# Kramers reduction of a surface reaction rate by phonon and electron–hole friction

## 1. Premises and conventions

A surface reaction is described by one coordinate $x$, with mass $m$ and velocity $v=\dot x$. In recombinative desorption the reactant is a pair of adatoms on neighbouring sites and the product is the free molecule. The rate constant $k$ is the probability per unit time that a pair reacts. Write $\beta=1/k_BT$ and $v_T^2=k_BT/m$.

**P1. Classical activated motion.** The coordinate moves classically in a potential $V(x)$, defined with the substrate relaxed at each $x$. The reactant well lies at $x=-d$ and the barrier top at $x=0$. Near these two points

$$V\simeq\tfrac12 m\omega_0^2(x+d)^2,\qquad V\simeq E_b-\tfrac12 m\omega_b^2x^2 .\tag{1}$$

Both $\omega_0$ and $\omega_b$ are angular frequencies. The barrier is high, $\beta E_b\gg1$. The two parabolas hold over several thermal lengths, $v_T/\omega_0$ in the well and $\ell=v_T/\omega_b$ at the barrier.

**P2. Two linear baths.** Phonons and electron–hole pairs form independent baths at the same temperature $T$. Each is represented by harmonic oscillators coupled linearly to $x$, with couplings independent of $x$.

**P3. Markovian friction.** The friction spectrum of each bath, defined in Section 2, is flat over the frequencies of the motion. The friction force is then $-m\gamma v$. With this convention $\gamma$ is the damping rate of the momentum.

**P4. Thermal supply, no return.** Trajectories that approach the barrier from the well are thermally distributed. Products are removed and do not come back. Section 7 turns the first statement into a condition on $\gamma$.

The quantity sought is the transmission factor $\kappa=k/k_{\rm TST}$, where $k_{\rm TST}$ is the transition-state rate for the dividing point $x=0$.

## 2. From the baths to a Langevin equation

By P2 the Hamiltonian is

$$\mathcal H=\frac{p^2}{2m}+V(x)+\sum_j\left[\frac{p_j^2}{2m_j}+\frac12m_j\omega_j^2y_j^2\right],\qquad y_j=q_j-\frac{c_jx}{m_j\omega_j^2}.\tag{2}$$

Oscillator $j$ has coordinate $q_j$, momentum $p_j$, mass $m_j$, frequency $\omega_j$ and coupling $c_j$. The sum covers both baths. At fixed $x$ the potential energy is least for $y_j=0$, where it equals $V(x)$, as P1 requires. The Boltzmann integral over the $q_j$ is independent of $x$, so the baths leave the equilibrium distribution of $x$ unchanged.

Hamilton's equations give

$$m\ddot x=-V'(x)+\sum_jc_jy_j,\qquad \ddot q_j=-\omega_j^2y_j .$$

The second equation describes a driven oscillator. Its solution, checked by differentiating twice, is

$$y_j(t)=y_j(0)\cos\omega_jt+\frac{p_j(0)}{m_j\omega_j}\sin\omega_jt-\frac{c_j}{m_j\omega_j^2}\int_0^t\cos\omega_j(t-t')\,\dot x(t')\,dt' .$$

Insert this in the first equation. The terms with initial values add up to a force $\xi(t)$, and the integrals add up to a friction with memory:

$$m\ddot x=-V'(x)-m\int_0^t\Gamma(t-t')\,\dot x(t')\,dt'+\xi(t),\qquad \Gamma(t)=\frac1m\sum_j\frac{c_j^2}{m_j\omega_j^2}\cos\omega_jt .\tag{3}$$

Take the baths in equilibrium at the initial value of $x$. Then $y_j(0)$ and $p_j(0)$ are independent Gaussian variables of zero mean. By equipartition their variances are $k_BT/m_j\omega_j^2$ and $m_jk_BT$. Hence $\xi$ is Gaussian with zero mean, and the addition theorem for the cosine gives

$$\langle\xi(t)\xi(t')\rangle=k_BT\sum_j\frac{c_j^2}{m_j\omega_j^2}\cos\omega_j(t-t')=mk_BT\,\Gamma(t-t').\tag{4}$$

Define the friction spectrum, for $\omega>0$, as the cosine transform of the kernel:

$$\tilde\gamma(\omega)=\int_0^\infty\Gamma(t)\cos\omega t\,dt=\frac{\pi}{2m}\sum_j\frac{c_j^2}{m_j\omega_j^2}\,\delta(\omega-\omega_j).\tag{5}$$

For a prescribed motion $x=x_0\cos\omega t$, the part of the friction force in phase with the velocity is $-m\tilde\gamma(\omega)\dot x$ at long times. The baths therefore absorb the mean power

$$W=\tfrac12m\,\tilde\gamma(\omega)\,\omega^2x_0^2 .\tag{6}$$

The sum in (5) splits into a phonon part and an electronic part. Under P3 each part is a constant, so the friction rates add:

$$\gamma=\gamma_{\rm ph}+\gamma_{\rm eh}.\tag{7}$$

Inverting (5) for a constant spectrum gives $\Gamma(t)=2\gamma\,\delta(t)$. Half of the delta function lies inside the integration range of (3). Equations (3) and (4) become

$$m\dot v=-V'(x)-m\gamma v+\xi(t),\qquad\langle\xi(t)\xi(t')\rangle=2m\gamma k_BT\,\delta(t-t').\tag{8}$$

## 3. The two friction rates

### Phonons

Let $x$ couple to the displacement $Q$ of a substrate atom of mass $M$ through the energy $-KxQ$. Expand in lattice modes, $Q=\sum_je_jq_j$, with $m_j=M$ and $\sum_je_j^2=1$. Comparison with the cross term of (2) gives $c_j=Ke_j$.

Take a Debye spectrum for the local modes, normalised to one:

$$\sum_je_j^2\,\delta(\omega-\omega_j)=\frac{3\omega^2}{\omega_D^3}\quad(\omega<\omega_D),$$

and zero above the cutoff $\omega_D$. In (5) the factor $\omega^2$ cancels against $1/\omega_j^2$. The spectrum is flat up to $\omega_D$, with the value

$$\gamma_{\rm ph}=\frac{3\pi K^2}{2mM\omega_D^3}.\tag{9}$$

P3 extends this value to all frequencies. Section 8 restores the cutoff.

### Electron–hole pairs

Take independent electrons and one spin-degenerate adsorbate orbital $|a\rangle$, whose energy is $\varepsilon_a+\varepsilon'x$ near the barrier. Coupling to a wide metal band broadens the orbital into a Lorentzian of fixed half-width $\Delta$. With one-electron eigenstates $|n\rangle$ at $x=0$, its density of states per spin is

$$\rho(\varepsilon)=\sum_n|\langle a|n\rangle|^2\,\delta(\varepsilon-\varepsilon_n)=\frac{\Delta/\pi}{(\varepsilon-\varepsilon_a)^2+\Delta^2}.$$

A small motion $x=x_0\cos\omega t$ adds the perturbation $\varepsilon'x_0\cos\omega t\,|a\rangle\langle a|$. By the golden rule, the rate of the transition $n\to n'$ with absorption of $\hbar\omega$ is

$$\frac{2\pi}{\hbar}\left(\frac{\varepsilon'x_0}{2}\right)^2|\langle a|n\rangle|^2\,|\langle a|n'\rangle|^2\,\delta(\varepsilon_{n'}-\varepsilon_n-\hbar\omega).$$

Let $f$ be the Fermi function. Upward transitions carry the weight $f(\varepsilon)[1-f(\varepsilon+\hbar\omega)]$ and downward ones the weight $f(\varepsilon+\hbar\omega)[1-f(\varepsilon)]$. The difference is $f(\varepsilon)-f(\varepsilon+\hbar\omega)$. Multiply by $\hbar\omega$ and sum over states and both spins:

$$W=\pi\omega\,\varepsilon'^2x_0^2\int\rho(\varepsilon)\rho(\varepsilon+\hbar\omega)\,[f(\varepsilon)-f(\varepsilon+\hbar\omega)]\,d\varepsilon .$$

The oscillators that represent the pairs in P2 are chosen to absorb this same power. Equation (6) then gives

$$\tilde\gamma_{\rm eh}(\omega)=\frac{2\pi\hbar\,\varepsilon'^2}{m}\int\rho(\varepsilon)\rho(\varepsilon+\hbar\omega)\,\frac{f(\varepsilon)-f(\varepsilon+\hbar\omega)}{\hbar\omega}\,d\varepsilon .\tag{10}$$

The last factor has unit area. It is concentrated within about $k_BT+\hbar\omega$ of the Fermi level $\varepsilon_F$. For $k_BT\ll\Delta$ and $\hbar\omega\ll\Delta$, both densities can be evaluated at $\varepsilon_F$, and the spectrum is flat:

$$\gamma_{\rm eh}=\frac{2\pi\hbar}{m}\,[\varepsilon'\rho(\varepsilon_F)]^2,\qquad\gamma_{\rm eh}=\frac{2\hbar\,\varepsilon'^2}{\pi m\Delta^2}\quad\text{for }\varepsilon_a=\varepsilon_F .\tag{11}$$

By P2 this barrier value is used at all $x$.

## 4. Phase-space equation and the reference rate

Over a short time $dt$, equation (8) changes $x$ by $v\,dt$. It changes $v$ by a Gaussian amount with mean $-(V'/m+\gamma v)\,dt$ and variance $2\gamma v_T^2\,dt$. Higher moments are of higher order in $dt$. The probability density $P(x,v,t)$ thus obeys the Fokker–Planck equation

$$\partial_tP=-v\,\partial_xP+\frac{V'}{m}\,\partial_vP+\gamma\,\partial_v\!\left(vP+v_T^2\,\partial_vP\right).\tag{12}$$

The Boltzmann density

$$P_{\rm eq}=Z^{-1}\exp\!\left[-\frac{v^2}{2v_T^2}-\beta V(x)\right]$$

is stationary: the first two terms of (12) cancel, and the bracket in the third vanishes. Normalise it to one reactant in the well. With the first parabola of (1), the two Gaussian integrals give

$$Z=\sqrt{2\pi}\,v_T\cdot\sqrt{2\pi}\,\frac{v_T}{\omega_0}=\frac{2\pi v_T^2}{\omega_0}.$$

Transition-state theory counts each forward crossing of $x=0$ in equilibrium as a reaction:

$$k_{\rm TST}=\int_0^\infty v\,P_{\rm eq}(0,v)\,dv=\frac{v_T^2}{Z}\,e^{-\beta E_b}=\frac{\omega_0}{2\pi}\,e^{-\beta E_b}.\tag{13}$$

This rate does not contain $\gamma$. The rate $k$ is the net flux, forward minus backward, divided by the reactant population, in the steady state defined by P4.

## 5. The steady state at the barrier

**Step 1: factor out equilibrium.** Write $P=P_{\rm eq}\,\zeta(x,v)$. P4 requires $\zeta\to1$ on the reactant side and $\zeta\to0$ on the product side.

The first two terms of (12) annihilate $P_{\rm eq}$, so they act on $\zeta$ alone. The bracket in the third term becomes $v_T^2P_{\rm eq}\,\partial_v\zeta$, and $\partial_vP_{\rm eq}=-vP_{\rm eq}/v_T^2$. Near the barrier $V'/m=-\omega_b^2x$. Setting $\partial_tP=0$ and dividing by $P_{\rm eq}$ leaves

$$-v\,\partial_x\zeta-(\omega_b^2x+\gamma v)\,\partial_v\zeta+\gamma v_T^2\,\partial_v^2\zeta=0 .\tag{14}$$

**Step 2: reduce to one variable.** The drift coefficients are linear in $x$ and $v$. Try $\zeta=\zeta(u)$ with $u=v-ax$ and $a$ constant. Then $\partial_x\zeta=-a\zeta'$ and $\partial_v\zeta=\zeta'$, so

$$\left[(a-\gamma)v-\omega_b^2x\right]\zeta'+\gamma v_T^2\,\zeta''=0 .$$

This is an ordinary differential equation in $u$ if the bracket is a multiple of $u$, say $\lambda u=\lambda v-\lambda ax$. Matching the coefficients of $v$ and $x$ gives $a=\lambda+\gamma$ and $\lambda a=\omega_b^2$. Therefore

$$\lambda(\lambda+\gamma)=\omega_b^2,\qquad\lambda_\pm=-\frac\gamma2\pm\sqrt{\omega_b^2+\frac{\gamma^2}{4}} .\tag{15}$$

One root is positive and one is negative.

**Step 3: choose the root.** The equation $\lambda u\,\zeta'+\gamma v_T^2\,\zeta''=0$ integrates to

$$\zeta'\propto\exp\!\left(-\frac{\lambda u^2}{2\gamma v_T^2}\right).$$

For $\lambda_-$ this grows without bound, and $\zeta$ cannot approach finite limits. So $\lambda=\lambda_+$ from here on, and $a>0$.

**Step 4: apply the boundary conditions.** At fixed $v$, the reactant side $x\to-\infty$ corresponds to $u\to+\infty$, and the product side to $u\to-\infty$. The limits one and zero fix both integration constants:

$$\zeta=\Phi\!\left(\frac{v-ax}{\sigma}\right),\qquad\sigma^2=\frac{\gamma v_T^2}{\lambda},\qquad\Phi(y)=\frac1{\sqrt{2\pi}}\int_{-\infty}^ye^{-y'^2/2}\,dy' .\tag{16}$$

**Step 5: check the width of the transition region.** Average (16) over the Maxwell distribution of $v$. This is a convolution of two Gaussians, so their variances add: $\sigma^2+v_T^2=v_T^2a/\lambda$. With $a\lambda=\omega_b^2$,

$$\langle\zeta\rangle_v=\Phi\!\left(-\frac{ax}{v_T\sqrt{a/\lambda}}\right)=\Phi\!\left(-\frac x\ell\right).\tag{17}$$

This average is the ratio of the density $\int P\,dv$ to its equilibrium value $\int P_{\rm eq}\,dv$. By (17) the ratio is independent of $\gamma$ and passes from one to zero within a few $\ell$ of the top. By P1 this region lies inside the barrier parabola, which justifies the form of $V'$ used in (14). In the well $\zeta=1$, so the reactant population is one and $k$ equals the flux.

## 6. Flux and transmission factor

Integrating the stationary form of (12) over $v$ shows that the flux $\int vP\,dv$ is independent of $x$. Evaluate it at $x=0$, where $u=v$:

$$k=\frac{e^{-\beta E_b}}{Z}\int_{-\infty}^\infty v\,e^{-v^2/2v_T^2}\,\zeta(v)\,dv .$$

Use $v\,e^{-v^2/2v_T^2}=-v_T^2\,\partial_ve^{-v^2/2v_T^2}$ and integrate by parts. The boundary terms vanish because $\zeta$ is bounded. The prefactor that results is $k_{\rm TST}$ of (13), so

$$\kappa=\int_{-\infty}^\infty e^{-v^2/2v_T^2}\,\zeta'(v)\,dv=\frac1{\sqrt{2\pi}\,\sigma}\int_{-\infty}^\infty\exp\!\left[-\frac{v^2}{2}\left(\frac1{v_T^2}+\frac1{\sigma^2}\right)\right]dv=\frac{v_T}{\sqrt{v_T^2+\sigma^2}} .$$

Insert $\sigma^2$ from (16), then $\lambda+\gamma=\omega_b^2/\lambda$ from (15):

$$\kappa=\sqrt{\frac{\lambda}{\lambda+\gamma}}=\frac{\lambda}{\omega_b}.$$

With the positive root of (15), this is the Kramers result:

$$\boxed{\;\frac{k}{k_{\rm TST}}=\sqrt{1+\left(\frac{\gamma}{2\omega_b}\right)^2}-\frac{\gamma}{2\omega_b},\qquad\gamma=\gamma_{\rm ph}+\gamma_{\rm eh}\;}\tag{18}$$

It holds under P1–P4. Put $z=\gamma/2\omega_b$; the following consequences are read from it.

**Meaning of $\lambda$.** The average of (8) near the barrier is $\langle\ddot x\rangle+\gamma\langle\dot x\rangle-\omega_b^2\langle x\rangle=0$. The trial solution $e^{\lambda t}$ reproduces (15). Thus $\kappa$ is the growth rate of a displacement from the top with friction, divided by the growth rate without it.

**Friction lowers the rate.** Equation (18) gives $\kappa=1$ at $z=0$, and $d\kappa/dz=-\kappa/\sqrt{1+z^2}<0$. Hence $0<\kappa<1$ for $\gamma>0$. The inverse relation is $\gamma=\omega_b(1/\kappa-\kappa)$, so halving the rate takes $\gamma=\tfrac32\omega_b$.

**Limits.** Expanding the square root gives

$$\kappa=1-z+\tfrac12z^2+O(z^4)\quad(z\ll1),\qquad\kappa\to\frac1{2z}=\frac{\omega_b}{\gamma}\quad(z\gg1).$$

In the second limit $k=(\omega_0\omega_b/2\pi\gamma)\,e^{-\beta E_b}$, inversely proportional to the friction.

**The two reductions do not multiply.** Equation (18) can be written $\kappa=\exp(-\operatorname{arsinh}z)$. For $z>0$ the function $\operatorname{arsinh}z$ is strictly concave, and it vanishes at zero, so it is subadditive. Therefore

$$\kappa(z_{\rm ph}+z_{\rm eh})>\kappa(z_{\rm ph})\,\kappa(z_{\rm eh}).$$

The friction rates have to be added before (18) is applied.

**Temperature and mass.** The rates (9) and (11) do not contain $T$. With them, friction changes the prefactor and leaves the Arrhenius energy at $E_b$. Both rates scale as $1/m$, while $\omega_b\propto m^{-1/2}$ on a fixed potential. So $z\propto m^{-1/2}$, and a heavier isotope has $\kappa$ closer to one.

## 7. The moderate-to-strong regime

Escape removes trajectories from an energy band of width about $k_BT$ above $E_b$, the width being set by the Boltzmann factor. P4 requires the baths to refill this band before trajectories return to the barrier.

By (8), the energy $E=\tfrac12mv^2+V$ changes at the rate $-m\gamma v^2+v\xi$. To lowest order in $\gamma$, evaluate both work integrals along the undamped orbit at $E=E_b$. This orbit runs from the top to the inner turning point and back. Its action is

$$S=\oint mv\,dx=m\oint v^2\,dt .$$

The friction does the work $-\gamma S$. By (8), the work of the random force has the variance

$$2m\gamma k_BT\oint v^2\,dt=2k_BT\,\gamma S .$$

One round trip erases the depletion of the band when this variance is large compared with $(k_BT)^2$. The supply premise is therefore taken in the form

$$\gamma S\gg k_BT .\tag{19}$$

This inequality defines the moderate-to-strong regime.

For a definite potential take the cubic

$$V(x)=E_b-\tfrac12m\omega_b^2x^2\left(1+\frac{2x}{3d}\right),\qquad E_b=\tfrac16m\omega_b^2d^2 .\tag{20}$$

It has $V=V'=0$ and $V''=m\omega_b^2$ at $x=-d$, so $\omega_0=\omega_b$. The inner turning point at $E=E_b$ is $x=-3d/2$, and

$$S=2m\omega_b\int_{-3d/2}^0|x|\sqrt{1+\frac{2x}{3d}}\;dx=\frac65m\omega_bd^2=\frac{36}{5}\,\frac{E_b}{\omega_b}.\tag{21}$$

Condition (19) becomes $\gamma/\omega_b\gg5/(36\beta E_b)$. For a high barrier the regime thus includes friction rates well below $\omega_b$.

## 8. Phonon band of finite width

Keep P1, P2 and P4, and drop P3. Near the barrier the Hamiltonian (2) is quadratic. In mass-weighted coordinates, with $b_j=c_j/\sqrt{mm_j}$ and index $0$ for $x$, its force-constant matrix has the nonzero elements

$$A_{00}=-\omega_b^2+\sum_j\frac{b_j^2}{\omega_j^2},\qquad A_{0j}=A_{j0}=-b_j,\qquad A_{jj}=\omega_j^2 .$$

Eliminating the oscillator rows from the determinant gives

$$\det(A+s^2\mathbb 1)=\left[s^2+s\hat\Gamma(s)-\omega_b^2\right]\prod_j(\omega_j^2+s^2),\qquad\hat\Gamma(s)=\sum_j\frac{b_j^2}{\omega_j^2}\,\frac{s}{s^2+\omega_j^2}.\tag{22}$$

Here $\hat\Gamma$ is the Laplace transform of the kernel in (3). For $s>0$ the bracket rises monotonically from $-\omega_b^2$ without bound. So $A$ has one negative eigenvalue $-\lambda_*^2$, fixed by

$$\lambda_*^2+\lambda_*\hat\Gamma(\lambda_*)=\omega_b^2 .\tag{23}$$

Call the other eigenvalues $\Omega_j^2$. Setting $s=0$ in (22) gives $\lambda_*\prod_j\Omega_j=\omega_b\prod_j\omega_j$. In the well, $-\omega_b^2$ is replaced by $\omega_0^2$, and the product of all normal frequencies is $\omega_0\prod_j\omega_j$.

The unstable normal coordinate is a combination of $e^{\lambda_*t}$ and $e^{-\lambda_*t}$, which vanishes at most once. Its zero is therefore a dividing surface without recrossing, and under P4 the forward equilibrium flux through it is the rate. The flux integral over the unstable momentum gives $k_BT$. Each stable mode of frequency $\Omega$, at the barrier or in the well, has the phase-space integral $2\pi k_BT/\Omega$. Dividing the barrier expression by the well expression,

$$k=\frac{1}{2\pi}\,\frac{\omega_0\prod_j\omega_j}{\prod_j\Omega_j}\,e^{-\beta E_b}=\kappa_*\,k_{\rm TST},\qquad\kappa_*=\frac{\lambda_*}{\omega_b}.\tag{24}$$

Take a flat electronic spectrum and the phonon spectrum cut off at $\omega_D$. By (5),

$$\hat\Gamma(s)=\frac2\pi\int_0^\infty\frac{s\,\tilde\gamma(\omega)}{s^2+\omega^2}\,d\omega=\gamma_{\rm eh}+\gamma_{\rm ph}\,\frac2\pi\arctan\frac{\omega_D}{s}.\tag{25}$$

For $\omega_D\gg\lambda_*$ this equals $\gamma$, and (23) reduces to (15). That is the content of P3 for the phonons, and it recovers (18) by a second route.

For finite $\omega_D$, $\gamma_{\rm eh}<\hat\Gamma(s)<\gamma$. The increasing function $s^2+s\hat\Gamma(s)$ then lies between $s^2+\gamma_{\rm eh}s$ and $s^2+\gamma s$, and the roots are ordered accordingly:

$$\kappa(z_{\rm ph}+z_{\rm eh})<\kappa_*<\kappa(z_{\rm eh}).\tag{26}$$

Equation (18) with the total friction is a lower bound on the transmission factor of this model. With the electronic friction alone it is an upper bound.

## 9. Illustration: a model of H recombination on ruthenium at 450 K

Let $x$ be the common displacement of two H atoms along their paths, so that $m=2m_{\rm H}$. The given masses are $m_{\rm H}=$ 1.008 amu and, for a Ru atom, $M=$ 101.07 amu. Use the cubic potential (20), and place the adsorbate level at the Fermi level at the barrier top.

All parameters in the table are assumed. The results belong to this classical model and are not properties of the real surface.

| Assumed parameter | Value |
|---|---|
| Barrier height $E_b$ | 1.0 eV |
| Barrier and well frequency, $\hbar\omega_b=\hbar\omega_0$ | 50 meV |
| Debye cutoff $\hbar\omega_D$ | 40 meV |
| Lattice coupling $K$ | 1.0 eV/Å² |
| Level slope $\varepsilon'$ | 2.0 eV/Å |
| Level half-width $\Delta$ | 1.0 eV |

**Scales.** The thermal energy is $k_BT=$ 38.8 meV, so $\beta E_b=$ 25.8. The barrier frequency is $\omega_b=$ 76.0 ps⁻¹. The well lies at a distance $d=$ 2.23 Å from the top, and $\ell=$ 0.179 Å. At $|x|=\ell$ the cubic term of (20) is a fraction 0.054 of the quadratic term.

The full electronic spectrum (10) at $\omega=\omega_b$ is 0.989 times the flat value (11). The electronic friction alone gives $\gamma_{\rm eh}S/k_BT=$ 19.6, so (19) is met whatever the phonons add.

**Markovian rates.** Equations (9), (11) and (18) give:

| Bath | Friction rate (ps⁻¹) | $z$ | $\kappa$ |
|---|---|---|---|
| Phonons | 9.59 | 0.0631 | 0.939 |
| Electron–hole pairs | 8.02 | 0.0528 | 0.949 |
| Both | 17.6 | 0.116 | 0.891 |

From (13), $k_{\rm TST}=$ 76.4 s⁻¹ per pair. With both baths the Kramers rate is $k=$ 68.0 s⁻¹, lower by 10.9 %.

**Effect of the phonon cutoff.** Solving (23) with (25) gives $\hbar\lambda_*=$ 46.1 meV. This exceeds $\hbar\omega_D$, so the phonons of the model do not meet P3, and the Kramers rate is the lower bound in (26). A fraction 0.46 of $\gamma_{\rm ph}$ acts in (25). The transmission factor is $\kappa_*=$ 0.922, between the bounds 0.891 and 0.949.

The bounds (26) are followed in the figure as the phonon friction is varied around its model value $z_{\rm ph}=$ 0.0631, with $z_{\rm eh}=$ 0.0528 and $\omega_D/\omega_b=$ 0.80 held fixed. For weak phonon friction both $\kappa_*$ and the Kramers result (18) approach the upper bound $\kappa(z_{\rm eh})=$ 0.949. The two curves differ most at intermediate friction and draw together again at strong friction, where $\lambda_*$ falls well below $\omega_D$ and the phonons meet P3.

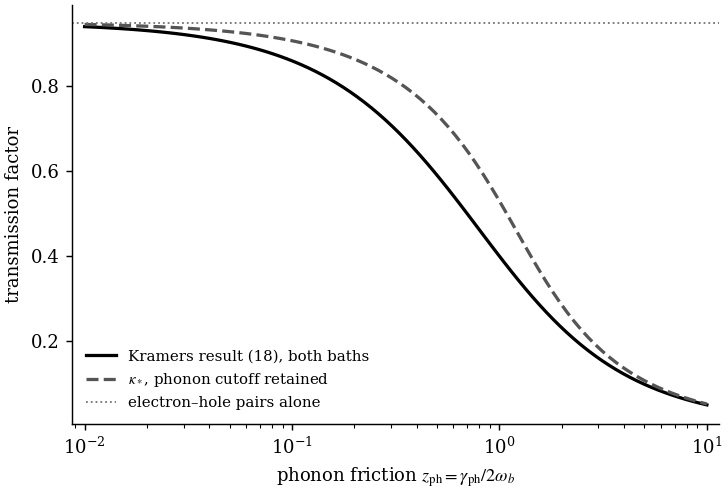

In the model at 450 K, phonon and electron–hole friction thus lower the recombination rate of a pair from 76.4 s⁻¹ to 68.0 s⁻¹ in the Markovian limit, and to 70.4 s⁻¹ with the phonon cutoff retained.